QUESTION

What strain does a short laser pulse launch in a tungsten film on silicon?

I am modelling a photoacoustic thickness measurement. A tungsten film, 200 nm thick, sits on (001) silicon. The pump pulse leaves 1 J/m² in the film, and I treat the heating as instantaneous. Right after the pulse the temperature rise is T₀ exp(−z/h), where z is the depth below the free surface, and I leave heat diffusion out.

I want a closed formula for the strain at every depth and time, in steps that I can work through and check. Where does Poisson's ratio come in? Why does the travelling pulse have two signs? And how much strain ends up in the silicon?

ANSWER

For a half-space z > 0 the strain is

η(z,t) = A [ exp(−z/h) (1 − ½ exp(−ct/h)) − ½ sgn(z − ct) exp(−|z − ct|/h) ],

A = b T₀ (1 + ν)/(1 − ν).

Here b is the linear expansion coefficient, ν is Poisson's ratio and c is the longitudinal sound speed. I write c for the speed because v is easily misread as ν. Six problems lead to this formula and then to your film. The last two show how long the formula holds in a film of finite thickness and what crosses into the silicon.

Conventions and premises:

• z points into the film, and u(z,t) is the displacement along z. The strain is η = ∂u/∂z, positive for stretching.
• σ is the normal stress along z, positive for tension.
• The film is isotropic and linearly elastic, with density ρ.
• The heated spot is treated as infinitely wide, so all motion is along z.
• The temperature rise is zero for t < 0 and stays at T₀ exp(−z/h) for t > 0. Heat diffusion and temperature changes caused by the strain itself are left out.
• The film is at rest and free of stress before the pulse.

PROBLEM 1. The stress in a layer that cannot expand sideways

A layer is warmed by ΔT. Its lateral strains are held at zero, and its strain along z is η. Find σ in terms of η and ΔT.

Solution

Let E be Young's modulus and s the lateral stress, equal in both lateral directions. Hooke's law with thermal expansion gives two equations:

lateral: 0 = [s(1 − ν) − νσ]/E + bΔT
along z: η = [σ − 2νs]/E + bΔT

The first one gives

s = (νσ − E bΔT)/(1 − ν).

Put this into the second:

η = (σ/E) [1 − 2ν²/(1 − ν)] + bΔT [1 + 2ν/(1 − ν)].

The first bracket equals (1 + ν)(1 − 2ν)/(1 − ν), and the second equals (1 + ν)/(1 − ν). Solving for σ,

σ = M [ η − bΔT (1 + ν)/(1 − ν) ],

M = E(1 − ν)/[(1 + ν)(1 − 2ν)].

M is the longitudinal modulus. The factor (1 + ν)/(1 − ν) answers your first question. Warm material that is blocked sideways is squeezed laterally, and through Poisson's effect that squeeze adds to the expansion along z. With ΔT = T₀ exp(−z/h) the law becomes

σ = M [ η − A exp(−z/h) ].

PROBLEM 2. From heating to a wave problem

Show that for t > 0 the stress obeys the ordinary wave equation. Find its initial and boundary conditions.

Solution

Newton's law for a thin slice reads

ρ ∂²u/∂t² = ∂σ/∂z.

Differentiate with respect to z:

ρ ∂²η/∂t² = ∂²σ/∂z².

From Problem 1, η = σ/M + A exp(−z/h). The second term does not change with time for t > 0, so it drops out of the time derivative:

∂²σ/∂t² = c² ∂²σ/∂z², with c² = M/ρ.

The conditions follow from the premises:

• Right after the heating nothing has moved yet, so η = 0 and σ(z,0) = −MA exp(−z/h). The hot layer starts under compression.
• The velocity is zero at every depth, so ∂η/∂t = 0 and therefore ∂σ/∂t = 0 at t = 0.
• Nothing pulls on the free surface, so σ(0,t) = 0 for t > 0.

This is why it pays to solve for the stress first. The strain has a source term in its equation, while the stress has none.

PROBLEM 3. The strain formula

Solve the wave problem for the half-space and obtain η(z,t).

Solution

Extend the initial stress to negative z as an odd function:

f(z) = −MA sgn(z) exp(−|z|/h).

Then take d'Alembert's solution for a medium that starts at rest:

σ(z,t) = ½ [ f(z − ct) + f(z + ct) ].

It meets all three conditions. At t = 0 it equals f(z). Its initial time derivative is ½[−c f′(z) + c f′(z)] = 0. At the surface it equals ½[f(−ct) + f(ct)], which vanishes because f is odd.

For z > 0 and t > 0 the argument z + ct is positive, so

σ(z,t) = −½ MA [ sgn(z − ct) exp(−|z − ct|/h) + exp(−(z + ct)/h) ].

Now return to the strain with η = σ/M + A exp(−z/h):

η(z,t) = A [ exp(−z/h) − ½ exp(−z/h) exp(−ct/h) − ½ sgn(z − ct) exp(−|z − ct|/h) ].

Collecting the first two terms gives the formula at the top.

The derivation also explains the two signs. The initial compression splits into two equal halves. One half runs inward at once and stays compressive. The other runs to the free surface, where the total stress must vanish, so it comes back as tension and follows the first half. The two meet at z = ct. Crossing that front from the deep side to the shallow side, the strain jumps up by A.

PROBLEM 4. What stays, what travels, and how the surface moves

Separate the strain at late times into a steady and a travelling part. Then find the displacement of the free surface.

Solution

As ct/h grows, exp(−ct/h) tends to zero and two pieces remain:

steady: A exp(−z/h)
travelling: −½ A sgn(z − ct) exp(−|z − ct|/h)

The steady piece is the thermal expansion of the warm layer after its stress along z has been released. By Problem 1 with σ = 0, the lateral stress s = −E bΔT/(1 − ν) remains. The travelling piece has a compressive half ahead of the front and a tensile half behind it. Once the pulse is far from the surface, the two halves have equal areas, ½Ah each, and cancel in the integral over z.

For the surface we need the velocity w = ∂u/∂t. Newton's law, ρ ∂w/∂t = ∂σ/∂z, links it to the stress in each wave:

inward wave, σ = g(z − ct): w = −g/(ρc)
outward wave, σ = k(z + ct): w = +k/(ρc)

At z = 0 the inward wave has stress +½MA exp(−ct/h), and the outward wave has the opposite stress. Their velocities add:

w(0,t) = −MA exp(−ct/h)/(ρc) = −cA exp(−ct/h).

Integrating from t = 0,

u(0,t) = −Ah [1 − exp(−ct/h)].

For positive b the surface moves outward, toward negative z, and approaches a displacement of size Ah. The strain formula gives the same answer: in the half-space u vanishes at infinite depth, so u(0,t) must equal minus the integral of η over all z > 0.

PROBLEM 5. A film of thickness d on silicon

The film is now bonded to a thick silicon substrate at z = d. The silicon starts unheated, unstressed and at rest. Where does the half-space formula still hold, and what strain enters the silicon?

Solution

News of the interface travels at speed c. It reaches depth z at time (d − z)/c, so the half-space formula holds in the film wherever

z + ct < d.

At the free surface this means t < d/c.

Next, the transmitted wave. Let Z = ρc be the acoustic impedance of the film. Primes mark silicon: density ρ′, speed c′ and impedance Z′ = ρ′c′. For motion along a cube axis of silicon the modulus is C₁₁, so c′ = √(C₁₁/ρ′).

Call the incident, reflected and transmitted stresses at the interface σᵢ, σᵣ and σₜ. Stress and velocity are continuous across the bond:

σᵢ + σᵣ = σₜ
−σᵢ/Z + σᵣ/Z = −σₜ/Z′

The solution is

σᵣ = r σᵢ, r = (Z′ − Z)/(Z′ + Z),
σₜ = τ σᵢ, τ = 2Z′/(Z′ + Z).

What arrives at the interface? First comes the inward half of the initial stress, then the half that was reflected at the free surface. Until t = 2d/c the incident stress is therefore the travelling wave of Problem 3, evaluated at z = d:

σᵢ(t) = −½ MA sgn(d − ct) exp(−|d − ct|/h).

The part of the initial stress that starts outward from z = d returns to the interface at t = 2d/c. After that time, the incident stress consists only of waves already reflected at the interface.

Let x be the depth below the interface. The silicon is unheated, so its strain is the stress divided by C₁₁. The signal at depth x is delayed by x/c′:

η′(x,t) = −η′ₘ sgn(x − x₀) exp(−|x − x₀|/h′),

x₀ = c′(t − d/c), h′ = h c′/c,

η′ₘ = τMA/(2C₁₁) = A cZ/[c′(Z + Z′)].

The last step uses M = Zc and C₁₁ = Z′c′. This expression holds for 0 < t − x/c′ < 2d/c. The pulse keeps its duration and changes its length by the factor c′/c.

The energy balance is a useful check. A single wave carries the power σ²/Z per unit area. The reflected share is r², the transmitted share is τ²Z/Z′, and the two add up to 1.

PROBLEM 6. Numbers for the tungsten-on-silicon model

Evaluate the strain in the film at t = 10 ps, the displacement of the surface, the arrival times and the strain in the silicon.

Solution

The film values below are assumed round numbers for a model metal film, so the results belong to this model and are not data for tungsten:

• heating depth h = 20 nm
• heat capacity per volume s = 2.5 J/(cm³ K)
• linear expansion b = 5 ppm/K
• Poisson's ratio ν = 0.3
• sound speed c = 5000 m/s
• density ρ = 19000 kg/m³

For silicon I use the compiled value C₁₁ = 165.64 GPa (Oses 2018) and an assumed density ρ′ = 2300 kg/m³.

Step 1: temperature and strain scale. The absorbed energy per area, F, equals the integral of sT₀ exp(−z/h) through the film, so

T₀ = F/{s h [1 − exp(−d/h)]} = 20.0 K,

A = b T₀ (1 + ν)/(1 − ν) = 1.86 × 10⁻⁴.

Step 2: strain in the film. At t = 10 ps the front is at ct = 50 nm. The formula gives:

z = 0: η = 1.86 × 10⁻⁴
z = 30 nm: η = 7.39 × 10⁻⁵
just above the front (shallow side): η = 1.07 × 10⁻⁴
just below the front (deep side): η = −7.82 × 10⁻⁵
z = 70 nm: η = −2.88 × 10⁻⁵
z = 100 nm: η = −6.42 × 10⁻⁶

All these depths satisfy z + ct < d, so the interface has not affected them yet. The surface value equals A because the stress there is zero. Ahead of the front the listed strains are negative, as they should be for the leading compression.

The jump at the front keeps its full height A as it moves deeper, while the strain at the free surface stays at A. The curves show η against depth in the film at three times, all before the interface affects the depths shown, with h = 20 nm, c = 5000 m/s and A = 1.86 × 10⁻⁴ held fixed.

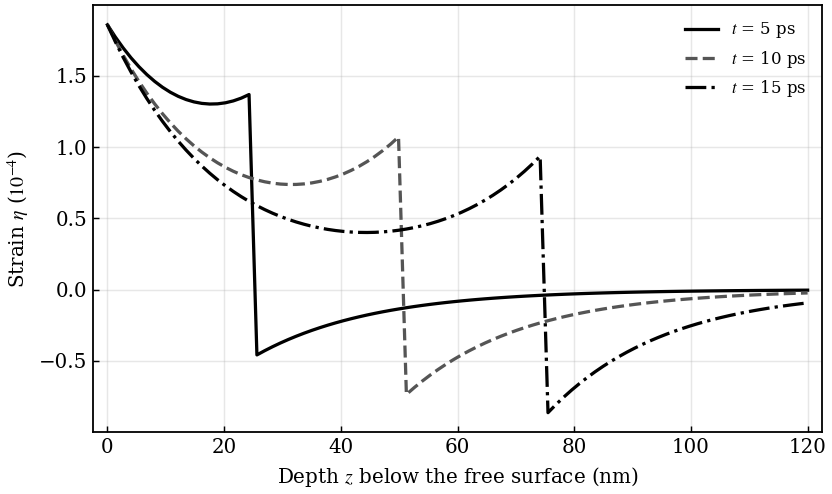

Step 3: surface displacement. At the same time the surface has moved outward by

Ah [1 − exp(−ct/h)] = 3.41 pm.

Step 4: arrival times. The front reaches the silicon at d/c = 40 ps, and its echo returns to the free surface at 2d/c = 80 ps. In this model the thickness follows from the echo time as d = c × (echo time)/2.

Step 5: the interface. The speed in silicon is c′ = 8490 m/s. The impedances are

Z = 9.50 × 10⁷ kg/(m² s),
Z′ = 1.95 × 10⁷ kg/(m² s).

They give r = −0.659 and τ = 0.341. The negative r reverses the stress, so the echo travels back with tension in front. The share of the incident energy that enters the silicon is 1 − r² = 0.566.

Step 6: strain in the silicon. The pulse there has the extremes ±η′ₘ with

η′ₘ = A cZ/[c′(Z + Z′)] = 9.08 × 10⁻⁵,

and its decay length on each side of the front is h′ = 33.9 nm, compared with 20 nm in the film.

The travelling pulse in the film has the extremes ±½A = ±9.29 × 10⁻⁵, so the strain amplitude changes by the factor 0.978 on crossing. The stress amplitude changes by the factor τ = 0.341. The two factors differ because the modulus of the silicon, 165.64 GPa, is smaller than that of the model film, M = ρc² = 475 GPa: a given stress strains the silicon more.